# Appendix: Min-max and max-min levels of an L-shaped quantum wire

## 1. Statement and conventions

Let $A$ be a self-adjoint operator that is bounded below, with form domain $Q(A)$, and let

$$E_A[\varphi]=\frac{\langle\varphi,A\varphi\rangle}{\langle\varphi,\varphi\rangle},\qquad 0\neq\varphi\in Q(A),$$

where the numerator is read as the quadratic form of $A$. The essential spectrum is the spectrum without the isolated eigenvalues of finite multiplicity. Its bottom is $\Sigma$, with $\Sigma=+\infty$ if it is empty.

The discrete levels below $\Sigma$ are numbered from zero and counted with multiplicity, $E_0\le E_1\le\dots$, with orthonormal eigenvectors $\psi_0,\psi_1,\dots$. If $\Sigma$ is finite and there are finitely many such levels, say $n$, then $E_k=\Sigma$ is set for all $k\ge n$. For every $k$ smaller than the dimension of the Hilbert space,

$$E_k=\inf_{\dim V=k+1}\;\max_{0\ne\varphi\in V}E_A[\varphi]
=\sup_{c_1,\dots,c_k}\;\inf_{0\ne\varphi\perp c_1,\dots,c_k}E_A[\varphi].$$

Here $V\subset Q(A)$ and $\varphi\in Q(A)$. The constraint vectors $c_j$ need not be linearly independent.

**Proof.** Take any $V$ of dimension $k+1$ and any $k$ constraint vectors. The constraints are $k$ homogeneous linear equations for $k+1$ coefficients, so $V$ contains a nonzero vector that obeys them. Its energy is at least the constrained infimum and at most the maximum over $V$. Hence the sup-inf value does not exceed the inf-max value.

If $E_k<\Sigma$, the constraints $\psi_0,\dots,\psi_{k-1}$ give the infimum $E_k$, and the span of $\psi_0,\dots,\psi_k$ gives the maximum $E_k$. Both values therefore equal $E_k$, and both are attained.

If $k\ge n$, take the $n$ discrete eigenvectors as constraints and set the other constraint vectors to zero. The remaining spectrum starts at $\Sigma$, so the sup-inf value is at least $\Sigma$. For each $\epsilon>0$ the spectral subspace below $\Sigma+\epsilon$ has infinite dimension and contains a $V$ with maximum at most $\Sigma+\epsilon$. The inf-max value is thus at most $\Sigma$, and the two values coincide there. $\square$

**Monotonicity.** The relation $A\le B$ means that $Q(B)\subset Q(A)$ and that the form of $A$ does not exceed that of $B$ on $Q(B)$. Every $V$ admitted for $B$ is then admitted for $A$, with a maximum that is no larger. Therefore $E_k(A)\le E_k(B)$ for every $k$.

## 2. Three cells: corner and two arms

The model has one orbital per cell of the wire. Cell $0$ is the corner, cells $n\ge1$ form one arm and cells $n\le-1$ the other. Neighbouring cells are coupled by an assumed energy $t=$ 2 meV. The corner orbital lies lower than the arm orbitals by an assumed depth $u=$ 5 meV, through which the L shape enters the model. All numbers below belong to this model.

The smallest piece that contains the bend has the cells $-1,0,1$ and the energy form

$$t|\varphi_0-\varphi_{-1}|^2+t|\varphi_1-\varphi_0|^2-u|\varphi_0|^2,$$

with the matrix

$$B_N=\begin{pmatrix}t&-t&0\\-t&2t-u&-t\\0&-t&t\end{pmatrix}.$$

The odd vector $o=(1,0,-1)/\sqrt2$ is an eigenvector with energy $t$. The even vectors are spanned by $a=(1,0,1)/\sqrt2$ and the corner vector $(0,1,0)$. In the order corner, $a$, they give the block

$$\begin{pmatrix}2t-u&-\sqrt2\,t\\-\sqrt2\,t&t\end{pmatrix},\qquad
\varepsilon^N_\pm=\frac{3t-u}{2}\pm\sqrt{\frac{(u-t)^2}{4}+2t^2}.$$

A real symmetric $2\times2$ matrix with nonzero off-diagonal element has its diagonal elements strictly between its eigenvalues. Hence $\varepsilon^N_-<t<\varepsilon^N_+$, and the ordered levels are

$$E_0=\varepsilon^N_-,\qquad E_1=t,\qquad E_2=\varepsilon^N_+,$$

with the values −2.70, 2 and 3.70 meV.

### Both characterisations of the first excited level

For $k=1$ in three dimensions, a constraint vector $c$ and a two-dimensional subspace are two descriptions of the same object, since the vectors orthogonal to $c$ form a plane. Consider the even constraints

$$c_\theta=\left(\tfrac{\sin\theta}{\sqrt2},\;\cos\theta,\;\tfrac{\sin\theta}{\sqrt2}\right).$$

The orthogonal plane is spanned by $o$ and $e_\theta=\cos\theta\,a-\sin\theta\,(0,1,0)$. Parity removes the matrix element between them, so the extreme energies on the plane are the smaller and the larger of $t$ and

$$f(\theta)=t\cos^2\theta+(2t-u)\sin^2\theta+2\sqrt2\,t\sin\theta\cos\theta .$$

It follows that

$$\max_\theta\,\min\{t,f(\theta)\}=t=\min_\theta\,\max\{t,f(\theta)\}.$$

Neither side can pass $t$, and both reach it at $\theta=0$, where $f=t$. This constraint sets the amplitude at the corner to zero. It attains the max-min value although the corner vector is not the ground state: $B_N$ couples it to the arms.

A plane outside this family follows from the constraint $c=(1,0,0)$, which removes one arm cell. The remaining $2\times2$ matrix has the eigenvalues

$$\lambda_\pm=\frac{3t-u}{2}\pm\sqrt{\frac{(u-t)^2}{4}+t^2},$$

and $t$, one of its diagonal elements, lies between them.

| Constraint $c$ | Minimum on the plane (meV) | Maximum on the plane (meV) |
|---|---:|---:|
| $(0,1,0)$ | 2 | 2 |
| $(1,\sqrt2,1)/2$ | 2 | 3.33 |
| $(1,0,1)/\sqrt2$ | −1 | 2 |
| $(1,0,0)$ | −2 | 3 |

No minimum lies above $E_1$ and no maximum below it, as the general statement requires. The largest minimum and the smallest maximum are both equal to $E_1=t$.

## 3. Bracketing the wire with infinite arms

With infinite arms the energy form is

$$\langle\varphi,H\varphi\rangle=t\sum_{n=-\infty}^{\infty}|\varphi_{n+1}-\varphi_n|^2-u|\varphi_0|^2 .$$

Without the corner term, plane waves of phase $q$ per cell have energy $2t(1-\cos q)$ and fill the band $[0,4t]$. The corner term has rank one. By Weyl's theorem it leaves the essential spectrum unchanged, so $\Sigma=0$.

Now cut the bonds between cells $1$ and $2$ and between cells $-1$ and $-2$. For the amplitudes $\alpha,\beta$ at the ends of a bond,

$$|\alpha-\beta|^2+|\alpha+\beta|^2=2|\alpha|^2+2|\beta|^2,$$

and therefore

$$0\le t|\alpha-\beta|^2\le 2t|\alpha|^2+2t|\beta|^2 .$$

The two bounds define the two cuts:

- **Neumann cut:** the bond term is deleted. Each end cell sees a fictitious neighbour with its own amplitude.
- **Dirichlet cut:** the bond term is replaced by the right-hand bound. Each end cell sees a fictitious neighbour with the opposite amplitude, so that the interpolated amplitude vanishes in the middle of the bond.

Thus $H_N\le H\le H_D$, and monotonicity gives $E_k(H_N)\le E_k(H)\le E_k(H_D)$ for every $k$. Each cut operator is a direct sum of a three-cell corner block and two separate arms. The cuts change $H$ by operators of finite rank, so $\Sigma=0$ for all three operators. The arm forms are sums of squares with positive coefficients, so the separate arms have no negative levels.

The Neumann corner block is $B_N$. Its odd level $t$ is positive and its even block has determinant $-ut<0$, so it has exactly one negative level. The Dirichlet corner block is $B_D=B_N+\mathrm{diag}(2t,0,2t)$, with odd level $3t$ and even levels

$$\varepsilon^D_\pm=\frac{5t-u}{2}\pm\sqrt{\frac{(u+t)^2}{4}+2t^2}.$$

Its even block has determinant $t(4t-3u)$. This is negative for $u>4t/3$, a condition that the chosen parameters satisfy, and $B_D$ then has exactly one negative level as well.

The three levels of the two blocks are ordered pairwise, as $B_N\le B_D$ demands:

| $k$ | $E_k(B_N)$ (meV) | $E_k(B_D)$ (meV) |
|---|---:|---:|
| 0 | −2.70 | −2 |
| 1 | 2 | 6 |
| 2 | 3.70 | 7 |

For the infinite wire, the positive block levels lie above $\Sigma$ and do not enter the numbering. The bracket becomes

$$\varepsilon^N_-\le E_0(H)\le\varepsilon^D_-<0,\qquad 0\le E_k(H)\le0\quad(k\ge1).$$

Two $3\times3$ matrices thus prove that the infinite wire has exactly one level below its continuum.

## 4. Comparison with the closed solution

A square-summable eigenvector with $E<0$ has the form $\varphi_n=r^{|n|}$ with $0<r<1$, up to a factor. The equations in the arms and at the corner read

$$E=t\left(2-r-\frac1r\right),\qquad E=2t-u-2tr .$$

Subtracting them gives $1/r-r=u/t$. The left side falls from $+\infty$ to $0$ on $0<r<1$, so there is one root,

$$r=\frac{\sqrt{u^2+4t^2}-u}{2t}.$$

Since $(r+1/r)^2=(1/r-r)^2+4$, the level is

$$E_0(H)=2t-\sqrt{4t^2+u^2}.$$

The lowest energies of the infinite wire and of the two corner blocks are plotted against the corner depth $u$, with $t=$ 2 meV held fixed. The level of the wire runs between the two block levels and stays below the continuum throughout. The Dirichlet level drops below $\Sigma=0$ only for $u>4t/3$, so at smaller depths the wire has a bound level that this cut does not detect.

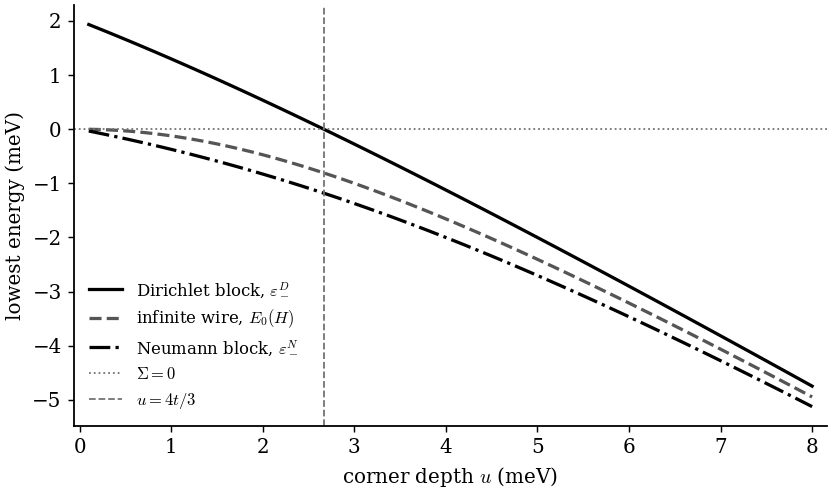

For the assumed parameters $r=$ 0.351, and the levels compare as follows.

| $k$ | $E_k(H_N)$ (meV) | $E_k(H)$ (meV) | $E_k(H_D)$ (meV) |
|---|---:|---:|---:|
| 0 | −2.70 | −2.40 | −2 |
| 1 and above | 0 | 0 | 0 |

The value $E_1(H)=0$ can be approached explicitly. Let $s_N$ have the components $\sin[\pi n/(N+1)]$ for $|n|\le N$ and zero beyond. It is odd, whereas $\psi_0$ is even, so the plane spanned by $\psi_0$ and $s_N$ has no cross term. Its maximum energy is

$$\max E_H=2t\left(1-\cos\frac{\pi}{N+1}\right).$$

This is 0.196 meV for $N=$ 9 and 0.00197 meV for $N=$ 99, and it tends to zero as $N\to\infty$.

No plane attains the value zero. A plane with maximum at most zero would contain a nonzero $\varphi\perp\psi_0$ with $E_H[\varphi]\le0$. On the complement of $\psi_0$ the operator is non-negative, so $H\varphi=0$ would follow. The components would then be linear in $n$ along each arm, starting from the corner, and square summability would force them all to vanish. For $k=1$ the infimum over subspaces is therefore not a minimum.

## 5. The same bracket for a continuous wire

Let a particle of mass $m$ move in the L-shaped region formed by the strips $x>0,\ 0<y<w$ and $y>0,\ 0<x<w$, with zero amplitude on its boundary. Cut it along the two sides of the corner square at $x=w$ and $y=w$. A Neumann cut admits jumps across the cut and enlarges the form domain. A Dirichlet cut demands zero amplitude there and reduces it. The form expression stays the same, so again $H_N\le H\le H_D$.

The lowest transverse energy of an arm is

$$\Sigma=\frac{\hbar^2\pi^2}{2mw^2},$$

and both kinds of separated arm have the spectrum $[\Sigma,\infty)$. In the Neumann corner square the eigenfunctions are $\sin[(p+\tfrac12)\pi x/w]\,\sin[(q+\tfrac12)\pi y/w]$ with $p,q=0,1,\dots$, and their energies are

$$\Sigma\left[\left(p+\tfrac12\right)^2+\left(q+\tfrac12\right)^2\right].$$

The lowest is $\Sigma/2$ and the next is $5\Sigma/2$. The Dirichlet square starts at $2\Sigma$. Hence

$$\frac{\Sigma}{2}\le E_0(H)\le\Sigma,\qquad E_k(H)=\Sigma\quad(k\ge1).$$

The continuous wire has at most one level below $\Sigma$. This pair of cuts leaves open whether that level exists, because its upper bound is $\Sigma$ itself. In the three-cell model the corresponding upper bound is $\varepsilon^D_-<0$, which lies below the continuum and settles the question for $u>4t/3$.